Swelling of a crosslinked layer clamped to its substrate

Student: A crosslinked underlayer lies under the resist, and solvent gets into it. I know that the volume ratio of a free gel in a good solvent grows with the power 3/5 of (1/2 − χ)/(n v₁). The layer can grow in thickness alone, so its thickness ratio equals its volume ratio. Then the thickness should follow the same power 3/5.

Lecturer: The first half is right and the conclusion fails. Clamping changes the elastic cost of a given volume, so it changes the volume at equilibrium. The power becomes 1/3. Let me fix the premises first.

1. The dry network has thickness h₀, is isotropic and unstressed, and contains n elastically active chains per dry volume. The chains are Gaussian and deform affinely.
2. The layer is bonded to a rigid substrate. It stays flat and uniform, with in-plane stretches λ₁ = λ₂ = 1 and thickness stretch λ₃ = λ = h/h₀.
3. Volumes add on mixing. A solvent molecule has volume v₁, and the bath is pure solvent at temperature T.
4. Mixing follows Flory and Huggins with a constant χ < 1/2.

The volume ratio is J = λ₁λ₂λ₃, and the polymer volume fraction is p = 1/J. For the clamped layer J = λ, so p = h₀/h. All free energies below are per dry volume and count layer and bath together, relative to dry network plus pure solvent. Since volumes add, the total volume is fixed and the bath pressure does no net work.

Student: Start with mixing. The Flory–Huggins expression has a term for the polymer's translational entropy. I don't see it in the swelling equation.

Lecturer: For N₁ solvent molecules and N₂ polymer molecules the expression is

F_mix/kT = N₁ ln(1−p) + N₂ ln p + χ N₁ p.

The network is one connected molecule, so N₂ = 1. Divided by the volume of a large layer, its term tends to zero. The solvent taken up per dry volume occupies J − 1, so N₁ per dry volume is (J−1)/v₁. With p = 1/J this gives

F_mix = (kT/v₁) m(J),
m(J) = (J−1) ln(1−1/J) + χ(1−1/J).

Its derivative needs the product rule:

m′(J) = ln(1−1/J) + (J−1)·(1/J²)/(1−1/J) + χ/J².

Because 1−1/J = (J−1)/J, the middle term is 1/J. Hence

m′(J) = ln(1−p) + p + χp².

Student: That holds for the free gel too, since shape has not entered.

Lecturer: Yes. Shape enters through the chains. A Gaussian chain with end-to-end vector R has free energy 3kT R²/(2R₀²), where R₀² is the mean square in the dry state. Isotropy gives each component the mean square R₀²/3, and affine deformation multiplies component i by λᵢ. The mean cost per chain is therefore (kT/2)(λ₁² + λ₂² + λ₃²). Subtracting the dry value and adding a volume term gives

F_el = (nkT/2)[λ₁² + λ₂² + λ₃² − 3 − 2c ln J].

Student: You slipped in a logarithm. Where does c come from?

Lecturer: It is a choice. The derivative of F_el with respect to λ₁ is nkT(λ₁ − c/λ₁). We choose c = 1, so that this derivative of the elastic term alone vanishes in the dry state. I'll return to what another c would do.

For the clamped layer, λ₁ = λ₂ = 1 and J = λ, so

F_el = (nkT/2)(λ² − 1 − 2 ln λ),
dF_el/dλ = nkT(λ − 1/λ) = nkT(1/p − p).

At equilibrium the total free energy is stationary with respect to λ. Multiplying the condition by v₁/kT gives

ln(1−p) + p + χp² + n v₁(1/p − p) = 0.   (A)

Student: The substrate pushes on the layer. Shouldn't its work appear in (A)?

Lecturer: The in-plane displacements at the bond are zero, so the in-plane force does no work. It can be found from the same free energy. Let λ₁ vary for a moment. The force per dry area in that direction is

s₁ = ∂(F_el + F_mix)/∂λ₁ = nkT(λ₁ − 1/λ₁) + (kT/v₁) m′(J) J/λ₁.

At λ₁ = 1 the first term vanishes and J = λ, which leaves s₁ = λ(kT/v₁)m′(λ). Equation (A) says (kT/v₁)m′(λ) = −nkT(λ − 1/λ). So s₁ = −nkT(λ² − 1). A side face of unit dry area has area λ₂λ₃ = λ after swelling, so the true in-plane stress, relative to the bath pressure and positive in tension, is

σ = −nkT(λ − 1/λ).   (B)

For λ > 1 it is compressive. The substrate carries this stress, although it does no work.

Student: Equation (A) is transcendental. How do you know it has one solution, and that the solution is a minimum?

Lecturer: Write ε = n v₁ and a = 1/2 − χ, with a > 0 by premise 4. Collect the mixing terms with the opposite sign:

M(p) = −ln(1−p) − p − χp².

The series −ln(1−p) = p + p²/2 + p³/3 + … for 0 < p < 1 gives

M(p) = a p² + p³/3 + p⁴/4 + …

Every coefficient is positive, so M increases with p. Equation (A) reads M = ε(1/p − p), or

p M(p)/(1−p²) = ε.   (C)

The numerator on the left increases with p and the positive denominator decreases. The left side therefore rises strictly, from 0 at p → 0 to infinity at p → 1. It meets ε once.

The derivative of the free energy with respect to λ, in units of kT/v₁, is ε(1/p − p) − M(p). Below the equilibrium thickness p is larger than the root, the left side of (C) exceeds ε, and this derivative is negative. Above the equilibrium thickness it is positive. So the root is the minimum.

Student: Now the power law. I suppose you expand the logarithm and drop whatever is inconvenient. But you may drop terms in p when p is small, and p is what you are solving for.

Lecturer: Then we first prove that p becomes small. All terms in the series of M are positive, so M(p) > a p². Also ε(1/p − p) < ε/p. Equation (A) equates the two left-hand quantities, so

a p² < ε/p, and hence p³ < ε/a.

For fixed χ < 1/2, letting n v₁ tend to zero forces p to zero. Now divide (C) by a p³:

[M(p)/(a p²)]/(1−p²) = ε/(a p³).

As p → 0 the left side tends to 1, because M(p)/(a p²) = 1 + p/(3a) + … Therefore a p³/ε → 1, and with h/h₀ = 1/p

h/h₀ → [(1/2 − χ)/(n v₁)]^(1/3).   (D)

The arrow means that the ratio of the two sides tends to 1 as n v₁ → 0 at fixed χ < 1/2.

Student: And if I dislike your choice c = 1?

Lecturer: For any c from 0 to 1 the bracket in (A) becomes 1/p − cp. The bound survives, since 1/p − cp ≤ 1/p. The factor 1 − p² in (C) becomes 1 − cp², which also tends to 1. So the choice of c changes (A) but leaves (D) as it is.

Student: The bound p³ < ε/a has a direction. Does it say that (D) errs to one side?

Lecturer: It does. Put X = a/ε. The bound is h/h₀ > X^(1/3), so the leading law underestimates the thickness given by (A). The next term shows by how much. Written with λ = 1/p, the divided equation is

λ³/X = [1 + p/(3a) + O(p²)]/(1−p²) = 1 + p/(3a) + O(p²).

The cube root gives λ = X^(1/3)[1 + p/(9a) + O(p²)]. Since X^(1/3) p = 1 + O(p), the correction becomes a constant:

h/h₀ = X^(1/3) + 1/[9(1/2 − χ)] + O(X^(−1/3)).   (E)

The ratio of the second term to the first is 1/(9a X^(1/3)). The leading law alone thus requires 9a X^(1/3) to be large, which is a stronger demand when χ is close to 1/2.

Student: I still want to see where my 3/5 went. Derive the free gel with the same premises, or I'll suspect that the difference comes from your elastic energy.

Lecturer: Keep premises 1, 3 and 4 and remove the substrate. The gel swells equally in three directions, so λ₁ = λ₂ = λ₃ = J^(1/3), and

F_el = (nkT/2)[3J^(2/3) − 3 − 2 ln J],
dF_el/dJ = nkT[J^(−1/3) − 1/J] = nkT[p^(1/3) − p].

The mixing part is unchanged, so the free gel obeys

ln(1−p) + p + χp² + n v₁[p^(1/3) − p] = 0.   (F)

In terms of M this is M(p) = ε p^(1/3)[1 − p^(2/3)]. Division by p^(1/3)[1 − p^(2/3)] gives

p^(−1/3) M(p)/[1 − p^(2/3)] = ε.

Each term of M contains at least p², so the numerator still increases with p, while the denominator decreases. There is again one root. The same bounds give a p² < ε p^(1/3), or p^(5/3) < ε/a, so p → 0 as ε → 0. Then a p^(5/3)/ε → 1, and

J_free → [(1/2 − χ)/(n v₁)]^(3/5).   (G)

Student: So the osmotic side is a p² in both cases, and the elastic side differs.

Lecturer: Yes. In terms of volume, the leading balance is a/J² = εJ for the clamped layer and a/J² = εJ^(−1/3) for the free gel. The first gives J³ = X, the second J^(5/3) = X. When all volume growth is put into one direction, the chains are stretched by J along it. In the free gel they are stretched by J^(1/3) along each direction.

Student: Then the clamped layer takes up less solvent per dry volume. Does that follow from the full equations as well?

Lecturer: Insert the clamped root p into the left side of (F). Since (A) holds there, the result is ε[p^(1/3) − 1/p], which is negative for p < 1. The left side of (F) is v₁/kT times the derivative of the free gel's energy with respect to J. The negative sign means that the free gel would lower its energy by swelling further. Its volume ratio is therefore larger.

Student: But less solvent need not mean a thinner layer.

Lecturer: Right. By (G) each edge of the free gel grows as X^(1/5), while the clamped thickness grows as X^(1/3). For X > 1 the leading clamped thickness is the larger. The two laws also respond differently to crosslinking. By (D), dividing n by 8 doubles the clamped thickness. By (G), the same change multiplies the free volume by 8^(3/5).

Student: Put numbers on it. Take a crosslinked polystyrene underlayer in toluene.

Lecturer: We treat a model layer of that kind. Its dry thickness is h₀ = 20 nm and the temperature is 298 K. The other parameters are assumed: a solvent molecular volume v₁ = 0.18 nm³, an interaction parameter χ = 0.4, and a chain density n = 0.005 nm⁻³. The results belong to this model.

The dimensionless crosslink density is n v₁ = 9.00 × 10⁻⁴, and X = (1/2 − χ)/(n v₁) = 111.

Student: The leading law first.

Lecturer: Equation (D) gives h/h₀ = 4.81, or h = 96.1 nm. The constant in (E) adds 1.11, which brings the ratio to 5.92. The numerical root of the full equation (A) is

h/h₀ = 5.76, p = 0.174, h = 115 nm.

The leading law falls below this thickness by 17 percent, on the side that the bound requires. The two-term value is closer to the root.

Student: And the free gel with the same parameters?

Lecturer: Equation (F) gives a volume ratio of 20.2, so each edge grows by a factor 2.73. A free piece that was 20 nm thick when dry would be 54.5 nm thick when swollen. The clamped layer has the smaller volume ratio and the larger thickness.

The clamped layer has a smaller volume ratio than the free gel at every chain density plotted, and its ratio, which is also h/h₀, falls less steeply as n grows. The curves are the roots of (A) and (F) with their leading laws (D) and (G), for v₁ = 0.18 nm³ and χ = 0.4 held fixed. Each root lies above its leading law and approaches it in ratio towards small n.

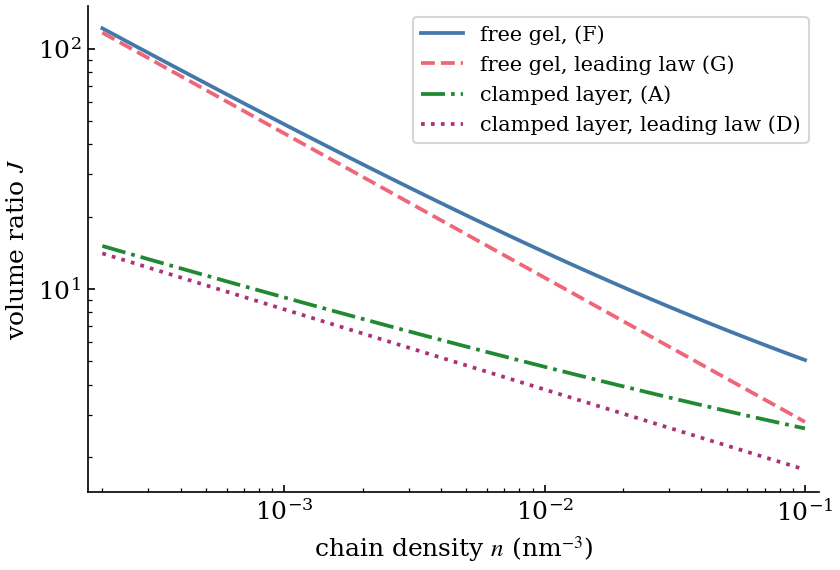

Student: Which leaves the force that does no work.

Lecturer: Equation (B) gives an in-plane stress σ = −1.15 × 10⁵ Pa. The negative sign is the compression that the substrate must sustain to hold the layer at its dry width, while the thickness grows from 20 nm to 115 nm.